Dopant dilution by preblocked sites for a two-site precursor

STATEMENT

A precursor molecule that needs two adjacent free sites is adsorbed irreversibly on a long row of sites. Before the pulse, each site is free with probability p and blocked with probability 1 − p, independently of all other sites. At saturation the expected number of adsorbed molecules per site of the row is

θ∞ = p [1 − exp(−2p)] / 2.

As p → 0, θ∞/p² → 1. To leading order the dopant density thus falls as the square of the free fraction.

MODEL AND CONVENTIONS

The row is infinite, and 0 < p ≤ 1. A site is called free when it is neither blocked nor covered by a precursor molecule. Blocked sites stay blocked during the pulse. Each pair of adjacent free sites takes up a molecule at the rate k, the same for every pair. The molecule covers these two sites and no others, and it neither moves nor desorbs. The rate k is constant in time, and τ = kt is the dimensionless exposure after a pulse of duration t. The density θ counts molecules per site of the whole row, blocked sites included. The number u = 1 − exp(−τ) runs from 0 at the start of the pulse towards 1 at long exposure.

Problems 1 to 3 derive the result from rate equations. Problems 4 and 5 derive it again by counting molecules on separate runs of free sites. Problems 6 and 7 draw out the dilution law and the exposure needed, and Problem 8 applies them to erbium doping of Y₂O₃.

PROBLEM 1. Rate equations for strings of free sites

Let Pₙ(τ) be the probability that n given successive sites are all free. Show that for every n ≥ 1

dPₙ/dτ = −(n − 1) Pₙ − 2 Pₙ₊₁, with Pₙ(0) = pⁿ.

Solution. The sites are free independently at the start, which gives Pₙ(0) = pⁿ. No site becomes free later, so Pₙ can change by loss alone. A string of n free sites is lost when a molecule lands on at least one of its sites. There are two ways for this to happen.

First, the molecule can land on a pair inside the string. The string contains n − 1 such pairs, and all of them are free as long as the string is free. In units of k, the loss is (n − 1) Pₙ.

Second, the molecule can land on a pair that straddles an end of the string. This pair consists of the end site and its neighbour outside. The event requires the neighbour to be free as well, so that n + 1 successive sites are free, with probability Pₙ₊₁. The two ends together give the loss 2 Pₙ₊₁.

The rates of distinct events add, which gives the stated equation. For n = 1 there is no inside pair, and the equation reduces to dP₁/dτ = −2 P₂: a free site can be covered together with its left or its right neighbour.

PROBLEM 2. Solution of the rate equations

Show that

Pₙ = pⁿ (1 − u)ⁿ⁻¹ exp(−2pu), with u = 1 − exp(−τ).

Solution. The inside losses are removed by the substitution

Qₙ = exp[(n − 1)τ] Pₙ.

Differentiation and the equation of Problem 1 give

dQₙ/dτ = −2 exp[(n − 1)τ] Pₙ₊₁ = −2 exp(−τ) Qₙ₊₁.

Since du/dτ = exp(−τ), the equations become

dQₙ/du = −2 Qₙ₊₁, with Qₙ = pⁿ at u = 0.

Repeated differentiation gives the derivative of order m:

dᵐQₙ/duᵐ = (−2)ᵐ Qₙ₊ₘ.

At u = 0 its value is (−2)ᵐ pⁿ⁺ᵐ. The Taylor series of Qₙ about u = 0 is therefore

pⁿ [1 − 2pu + (2pu)²/2! − (2pu)³/3! + …] = pⁿ exp(−2pu).

It remains to show that the series represents Qₙ. Because Pₙ₊ₘ is a probability, it is at most 1, and exp(τ) = 1/(1 − u). Hence, between 0 and u, the function Qₙ₊ₘ is at most (1 − u)^−(n+m−1). The Taylor remainder of order m is then at most

[(2u)ᵐ/m!] (1 − u)^−(n+m−1).

For fixed u < 1 this bound tends to zero as m → ∞, since m! grows faster than any fixed number to the power m. Thus Qₙ = pⁿ exp(−2pu) for all u < 1, and multiplication by exp[−(n − 1)τ] = (1 − u)ⁿ⁻¹ gives the stated Pₙ.

The factor exp(−2pu) is common to all n. It carries the losses through the two ends of the string, while (1 − u)ⁿ⁻¹ carries the losses through its n − 1 inside pairs.

PROBLEM 3. Uptake curve and saturation

Show that the density of adsorbed molecules is

θ = p [1 − exp(−2pu)] / 2,

and that it saturates at θ∞ = p [1 − exp(−2p)] / 2. Find the density of free sites that remain.

Solution. An infinite row has one adjacent pair per site, for instance the pair formed by a site and its right neighbour. Such a pair is free with probability P₂ and then takes up a molecule at unit rate in τ. Therefore

dθ/dτ = P₂ = p² (1 − u) exp(−2pu).

Division by du/dτ = 1 − u gives

dθ/du = p² exp(−2pu).

With θ = 0 at u = 0, integration gives

θ = p² [1 − exp(−2pu)] / (2p) = p [1 − exp(−2pu)] / 2.

Long exposure means u → 1, and the saturation density follows.

The density of free sites is P₁ = p exp(−2pu), which tends to p exp(−2p). The site balance confirms the count: each molecule covers two sites that were free at the start, so 2θ + P₁ must equal p. Indeed

p [1 − exp(−2pu)] + p exp(−2pu) = p.

At saturation P₂ = 0. Every remaining free site then has neighbours that are blocked or covered, and the two-site precursor cannot use it.

PROBLEM 4. Molecules on one run of free sites

A run is a set of n successive free sites with a blocked site at each end. Let aₙ be the expected number of molecules on it at saturation. Show that a₀ = a₁ = 0 and that for n ≥ 2

aₙ = 1 + [2/(n − 1)] (a₀ + a₁ + … + aₙ₋₂).

Find a₂ to a₅.

Solution. A run with fewer than two sites takes up no molecule, so a₀ = a₁ = 0. For n ≥ 2 the run has n − 1 free pairs with equal rates. The first molecule therefore lands on each of them with probability 1/(n − 1).

If j sites lie to the left of this molecule, then n − 2 − j sites lie to its right, where j runs from 0 to n − 2. No later molecule can bridge the covered pair. The two parts thus fill independently, each like a run of its own length. The expected total is

aₙ = 1 + [1/(n − 1)] Σⱼ (aⱼ + aₙ₋₂₋ⱼ).

Both terms run through the same values a₀ to aₙ₋₂, which gives the factor 2 in the stated recursion.

The first values are:

a₂ = 1
a₃ = 1 + (2/2)(0 + 0) = 1
a₄ = 1 + (2/3)(0 + 0 + 1) = 5/3
a₅ = 1 + (2/4)(0 + 0 + 1 + 1) = 2

The value a₄ = 5/3 can be read off directly. With probability 1/3 the first molecule takes the middle pair and leaves two isolated sites, so that the run holds one molecule. With probability 2/3 it takes an end pair, and a second molecule follows. The mean is 1/3 + 4/3 = 5/3.

PROBLEM 5. Sum over all runs

For p < 1, recover θ∞ from the numbers aₙ, without use of the rate equations.

Solution. A run of exactly n free sites needs a blocked site, n free sites and another blocked site in succession. Counted by its left end, such a run occurs with density (1 − p)² pⁿ per site. Since no molecule crosses a blocked site, the runs fill independently, and

θ∞ = (1 − p)² G(p), with G(x) = Σₙ aₙ xⁿ.

A run of n sites holds at most n/2 molecules. Hence aₙ ≤ n/2, and the series converges for 0 ≤ x < 1.

Multiply the recursion by (n − 1) xⁿ and sum over n ≥ 2. The left side becomes

Σₙ (n − 1) aₙ xⁿ = xG′ − G.

The first term on the right is Σₙ (n − 1) xⁿ = x²/(1 − x)². In the second, each aⱼ appears for all n ≥ j + 2, which gives

2 Σⱼ aⱼ (xʲ⁺² + xʲ⁺³ + …) = 2x² G/(1 − x).

The resulting differential equation, divided by x, is

G′ = [1/x + 2x/(1 − x)] G + x/(1 − x)².

The equation without its last term is solved by

H = x exp(−2x)/(1 − x)²,

because ln H = ln x − 2x − 2 ln(1 − x) has the derivative 1/x − 2 + 2/(1 − x) = 1/x + 2x/(1 − x).

Now set G = HC. The terms with C cancel, and

C′ = [x/(1 − x)²]/H = exp(2x).

Thus C = [exp(2x) − 1]/2 + C₀ with a constant C₀. Near x = 0, H starts with x, whereas G starts with a₂x² = x². This requires C₀ = 0. Hence

G(x) = x [1 − exp(−2x)] / [2(1 − x)²].

Multiplication by (1 − p)² at x = p gives θ∞ = p [1 − exp(−2p)] / 2, in agreement with Problem 3.

PROBLEM 6. Dilution law

Show that for 0 < p < 1

p²(1 − p) < θ∞ < p²,

and deduce the limit at small p. Compare the dilution of the two-site precursor with that of a one-site precursor, and find how sensitive θ∞ is to p.

Solution. For y > 0, the exponential obeys

1 − y < exp(−y) < 1 − y + y²/2.

With y = 2p this becomes

2p − 2p² < 1 − exp(−2p) < 2p.

Multiplication by p/2 gives the stated bounds. The ratio θ∞/p² lies between 1 − p and 1, so it tends to 1 as p → 0.

The expansion of the exponential shows where the first correction comes from:

θ∞ = p² − p³ + (2/3) p⁴ − …

The term p² is the initial density of free adjacent pairs. Three successive free sites contain two overlapping pairs, of which one at most can be used. Such triples have the density p³, and they give the first deduction.

Let the dilution factor D be the saturation density divided by its value on a fully free row, p = 1. For the two-site precursor

D = p [1 − exp(−2p)] / [1 − exp(−2)].

A one-site precursor that fills every free site has the density p, and its dilution factor is p. For p < 1 the numerator bracket in D is smaller than the denominator, so D < p. The same blocking dilutes the two-site precursor more strongly.

As the free fraction decreases, the saturation density of the two-site precursor falls more steeply than that of the one-site precursor and merges with the leading term p². The figure shows θ∞, p² and the one-site density p against the free fraction p, with both axes logarithmic.

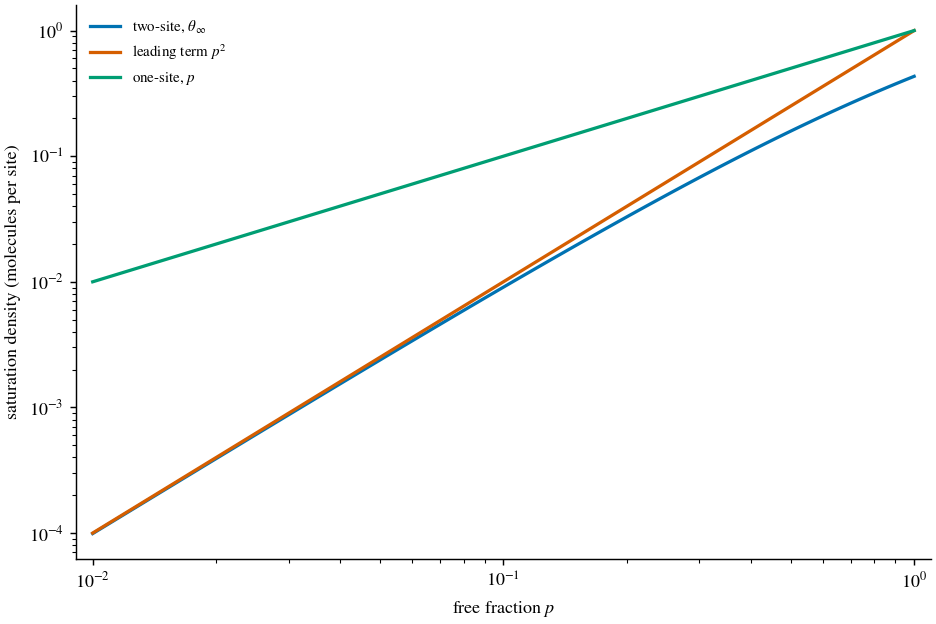

The relative sensitivity is

s = d ln θ∞ / d ln p = 1 + 2p/[exp(2p) − 1].

Since exp(2p) − 1 > 2p for p > 0, s lies between 1 and 2. It tends to 2 as p → 0. A small relative change of p thus produces s times that relative change in the dopant density.

PROBLEM 7. Exposure for a chosen degree of saturation

Find the exposure τ at which θ reaches the fraction f of θ∞, where 0 < f < 1. Show that it is shorter than −ln(1 − f).

Solution. The condition θ = fθ∞ reads

1 − exp(−2pu) = f [1 − exp(−2p)].

Solved for u, it gives

u = −ln{1 − f [1 − exp(−2p)]} / (2p), and τ = −ln(1 − u).

For the comparison, regard θ/θ∞ as a function of u. It is 0 at u = 0 and 1 at u = 1, and its slope decreases as exp(−2pu). The function is therefore concave and lies above the straight line u between these points. It reaches the value f at some u < f, and so τ < −ln(1 − f).

The bound −ln(1 − f) is the exposure that a one-site precursor needs if each free site fills at the same rate k, for then the filled fraction is u itself.

PROBLEM 8. Erbium on diketone-dosed Y₂O₃ rows

A Y₂O₃ surface is modelled as parallel rows of adsorption sites. A diketone dose blocks sites at random and leaves the fraction p = 0.2 free. A bidentate Er precursor then adsorbs on pairs of adjacent free sites within a row. Each molecule carries one Er atom, and none bridges two rows.

The assumed geometry has a site spacing of 0.4 nm along the row and a distance of 0.5 nm between rows. The assumed adsorption rate is k = 10 s⁻¹ per free pair. One Er pulse is combined with 10 Y₂O₃ cycles, each of which adds an assumed 0.3 Y atoms per site. The diketone dose and the Er pulse are taken to leave this Y uptake unchanged, and all deposited Er stays in the film.

Find the Er density, the dilution, the pulse time for the fraction 0.95 of saturation, and the Er share of the metal atoms. Then find the free fraction that would halve the Er density.

Solution.

Er density. The result of Problem 3 gives

θ∞ = p [1 − exp(−2p)] / 2 = 0.0330 Er atoms per site.

The leading term p² would give 0.0400, which is larger by the factor 1.21. The area per site is the product of the two spacings, so the areal density per Er pulse is 1.65 × 10¹³ cm⁻². Along a row the mean distance from one Er atom to the next is the site spacing divided by θ∞, or 12.1 nm.

Dilution. A fully free row would take up 0.432 Er atoms per site. The dilution factor is D = 0.0763, compared with 0.2 for a one-site precursor on the same surface. At saturation, 0.134 free sites per site of the row remain unused.

Isolation of the dopant. By Problem 4, runs of two or three free sites hold exactly one molecule each. Their combined density is (1 − p)²(p² + p³). Divided by θ∞, this shows that at least the fraction 0.932 of the Er atoms are alone in their run. At least one blocked site separates each of these from any other Er atom in the row.

Pulse time. Problem 7 with f = 0.95 gives u = 0.939 and τ = 2.80. At the assumed rate the pulse lasts t = τ/k = 0.280 s.

Er share. The Y₂O₃ cycles add 3 Y atoms per site. The Er share of the metal atoms is

Er/(Er + Y) = θ∞/(θ∞ + 3) = 1.09 %.

Without the diketone dose, the same sequence would give 12.6 %.

Control through p. At p = 0.2 the sensitivity of Problem 6 is s = 1.81. A relative error of 1 % in the free fraction thus changes the Er density by about 1.81 %. To halve the density, p must satisfy

p [1 − exp(−2p)] / 2 = 0.0165.

The left side increases with p, so there is one solution, p = 0.137. The free fraction has to fall to 0.686 of its former value, and not to one half, because the ratio θ∞/p = [1 − exp(−2p)]/2 falls together with p.

The densities per site, the dilution factor and the isolated fraction follow from p and the adsorption rules. The areal density, the distance in nanometres, the pulse time and the Er share also contain the assumed parameters and belong to this model surface.